Split-length silicon pMOS mirror: why two channels in series act as one

I want to replace two series transistors, lengths L₁ and L₂, by one transistor of length L₁ + L₂ with the same source, drain, gate and body voltages. The claim is that the DC current is unchanged, in weak, moderate and strong inversion alike.

CONVENTIONS

The body is an n-well at potential V_B. I count voltages downward from it, so that the useful pMOS voltages are positive:

v_G = V_B − V_G, v_S = V_B − V_S, v_D = V_B − V_D.

Inside the channel, v = V_B − φ_p, where φ_p is the hole quasi-Fermi potential. The symbol ψ is the electrostatic potential of the neutral body minus that at the point considered. Position x runs from source to drain, and I is positive when conventional current flows that way. I take v_D > v_S. The elementary charge is e, and U_T = k_B T/e.

PREMISES

(a) The state is DC. Holes carry the channel current, and there is no gate current, body current, generation or recombination. Hence I is the same at every x.

(b) Holes are nondegenerate and obey drift-diffusion with the Einstein relation D = μ_p U_T. Their quasi-Fermi potential does not vary with depth z.

(c) The channel is long and gradual: the hole charge per area Q > 0 and the effective mobility μ > 0 are continuous functions of the local v and of v_G. They do not depend separately on x, on dv/dx or on L.

(d) Both transistors, and the single one that replaces them, have the same width W, the same functions Q and μ, the same gate and body voltages and the same temperature. Equal threshold parameters are part of the equality of Q.

(e) The diffusion region between the two channels is an equipotential node without series resistance or a connection to anything else. The end contacts are equally ideal.

STEP 1. ONE LOCAL CURRENT LAW

With p_B the equilibrium hole density of the neutral body, Boltzmann statistics give

p = p_B exp[(ψ − v)/U_T].

The electric field along x is +∂ψ/∂x, because ψ counts potential downward. Drift plus diffusion is therefore

J = e μ_p p ∂ψ/∂x − e μ_p U_T ∂p/∂x.

Differentiating p gives U_T ∂p/∂x = p(∂ψ/∂x − dv/dx). The two ψ terms cancel:

J = e μ_p p dv/dx.

I integrate over depth and width, with Q = e∫p dz and μ = ∫μ_p p dz / ∫p dz:

I = W μ Q dv/dx. (1)

This one law contains both drift and diffusion, so I need no separate argument for each inversion region.

STEP 2. ONE TRANSISTOR

At fixed v_G, define

Φ(v) = ∫ μ(v′) Q(v′) dv′, taken from v_S to v.

Then Φ(v_S) = 0, and Φ increases strictly because μQ > 0. Since I does not depend on x, integrating (1) over a channel of length L between v_a and v_b gives

I = (W/L)[Φ(v_b) − Φ(v_a)]. (2)

STEP 3. TWO TRANSISTORS

Let v_X be the voltage of the middle node, L₁ the source-side length and L₂ the drain-side length. Equation (2) applies to each channel with the same Φ:

I₁ = (W/L₁) Φ(v_X),
I₂ = (W/L₂)[Φ(v_D) − Φ(v_X)].

Current conservation at the node demands I₁ = I₂. First I check that this fixes one operating point. As v_X rises from v_S to v_D, I₁ climbs strictly from zero while I₂ falls strictly to zero. Their continuous difference changes sign once. Below v_S I would have I₁ < 0 < I₂, and above v_D the signs would be reversed, so no other solution exists.

Now I call the common current I and multiply each equation by its length:

I L₁ = W Φ(v_X),
I L₂ = W[Φ(v_D) − Φ(v_X)].

Adding them removes the middle node:

I = W Φ(v_D)/(L₁ + L₂). (3)

By (2), the right-hand side is the current of one transistor of length L₁ + L₂ between the same v_S and v_D. This proves the claim. No step assumed saturation or a particular inversion level.

STEP 4. WHAT THE MIDDLE NODE DOES

Putting (3) back into the source-side equation gives

Φ(v_X) = [L₁/(L₁ + L₂)] Φ(v_D). (4)

In the single transistor, integration of (1) from the source to x = L₁ gives the same value of Φ. Since Φ is strictly increasing, v_X equals the channel voltage of the single device at x = L₁. The added diffusion region merely makes that point a circuit node.

Exchanging unequal L₁ and L₂ changes v_X by (4), but leaves I unchanged by (3).

STEP 5. A CHARGE LAW THAT COVERS ALL INVERSION LEVELS

For numbers I need an explicit Q. I add four model premises: constant μ, a hole layer of constant effective thickness, an oxide capacitance per area C_ox, and a depletion charge linear in the surface value ψ_s with slope C_d = ε_r ε₀/w_d at a fixed depletion width w_d.

Gate balance equates C_ox times the oxide voltage to the sum of hole and donor charge. With the linear depletion charge it becomes

Q = n C_ox(ψ_P − ψ_s), n = 1 + C_d/C_ox,

where ψ_P is v_G/n plus a constant. The constant layer thickness gives

Q = Q₁ exp[(ψ_s − v)/U_T],

with Q₁ constant. I write Q = 2n C_ox U_T q, so q is a dimensionless charge, and eliminate ψ_s = ψ_P − 2U_T q. Taking the logarithm and collecting the constants in one threshold parameter V_T yields

2q + ln q = (v_P − v)/U_T, v_P = (v_G − V_T)/n. (5)

The left side rises strictly from −∞ to +∞ for q > 0, so each v has one positive q. At fixed v_G, (5) also gives dv = −U_T(2 + 1/q)dq. Therefore

∫ q dv from v_S to v_D = U_T ∫ (2q + 1) dq from q_D to q_S
= U_T[(q_S² + q_S) − (q_D² + q_D)].

With Ψ = q² + q and I_S = 2n μ C_ox U_T², equation (2) becomes

I = I_S (W/L)(Ψ_S − Ψ_D). (6)

Two limits identify the regions. For q → 0, (5) gives q = exp[(v_P − v)/U_T − 2q] → exp[(v_P − v)/U_T], and Ψ/q → 1: the current is a difference of exponentials. For q → ∞, ln q/q → 0, so Ψ approaches [(v_P − v)/(2U_T)]² in ratio: the current is a difference of squares. Equation (6) joins the two limits without changing formula.

For the middle node, (4) reads

Ψ_X = (L₂Ψ_S + L₁Ψ_D)/(L₁ + L₂). (7)

Solving q_X² + q_X = Ψ_X for its positive root, and then using (5), I get

q_X = [√(1 + 4Ψ_X) − 1]/2,
v_X = v_P − U_T(2q_X + ln q_X). (8)

STEP 6. NUMBERS FOR THE MIRROR

Each branch of my mirror has two pMOS transistors in series. The upper sources and the n-well are at the supply, so v_S = 0. All gates are joined to the lower drain of the reference branch, so there v_D = v_G. The output branch has the same dimensions, and its lower drain is held 0.3 V below the supply.

The given data are T = 300 K, L₁ = 1000 nm, L₂ = 3000 nm and W = 10000 nm. For silicon I use ε_r = 11.7 (compiled value, Ioffe Institute, 300 K). The model parameters are assumed: w_d = 50 nm, C_ox = 0.007 F/m², V_T = 0.5 V and μ = 100 cm²/(V s). They give U_T = 25.9 mV, n = 1.30 and I_S = 121 nA. The results below belong to this model.

For each reference current I solve (6) with L = L₁ + L₂ and v_D = v_G for the gate voltage. Equation (8) then gives the middle node of the reference branch. I label the source end weakly inverted for Ψ_S < 1/10, strongly inverted for Ψ_S > 10, and moderately inverted in between.

Weak inversion: I_ref = 10 nA
Ψ_S = 0.0330, v_G = 0.387 V, v_X = 7.64 mV
Output current / I_ref = 1.000

Moderate inversion: I_ref = 300 nA
Ψ_S = 0.990, v_G = 0.525 V, v_X = 11.6 mV
Output current / I_ref = 1.000

Strong inversion: I_ref = 30000 nA
Ψ_S = 99.0, v_G = 1.21 V, v_X = 72.7 mV
Output current / I_ref = 0.791

In the strong case the output branch carries less than nine tenths of the reference current, because its drain voltage differs from that of the reference branch. This makes it a useful check of additivity away from equal branch currents. I treat its two transistors separately and solve I₁ = I₂ for their middle node:

v_X = 56.6 mV
source-side transistor: I₁ = 23720 nA
drain-side transistor: I₂ = 23720 nA
single transistor of length 4000 nm: I = 23720 nA

The three currents agree: the split output branch and the single long transistor draw the same DC current at the same terminal voltages.

The current through each transistor of the output branch is plotted against a trial voltage of the middle node, with v_G = 1.21 V and v_D = 0.3 V held fixed. The source-side current rises and the drain-side current falls. They cross at the solved v_X, exactly at the level of the single long transistor.

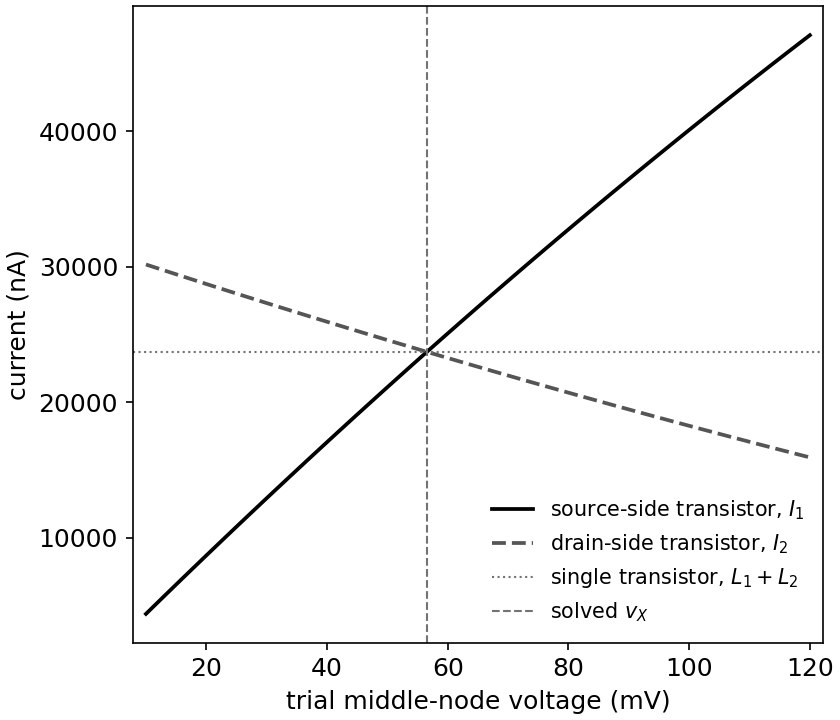

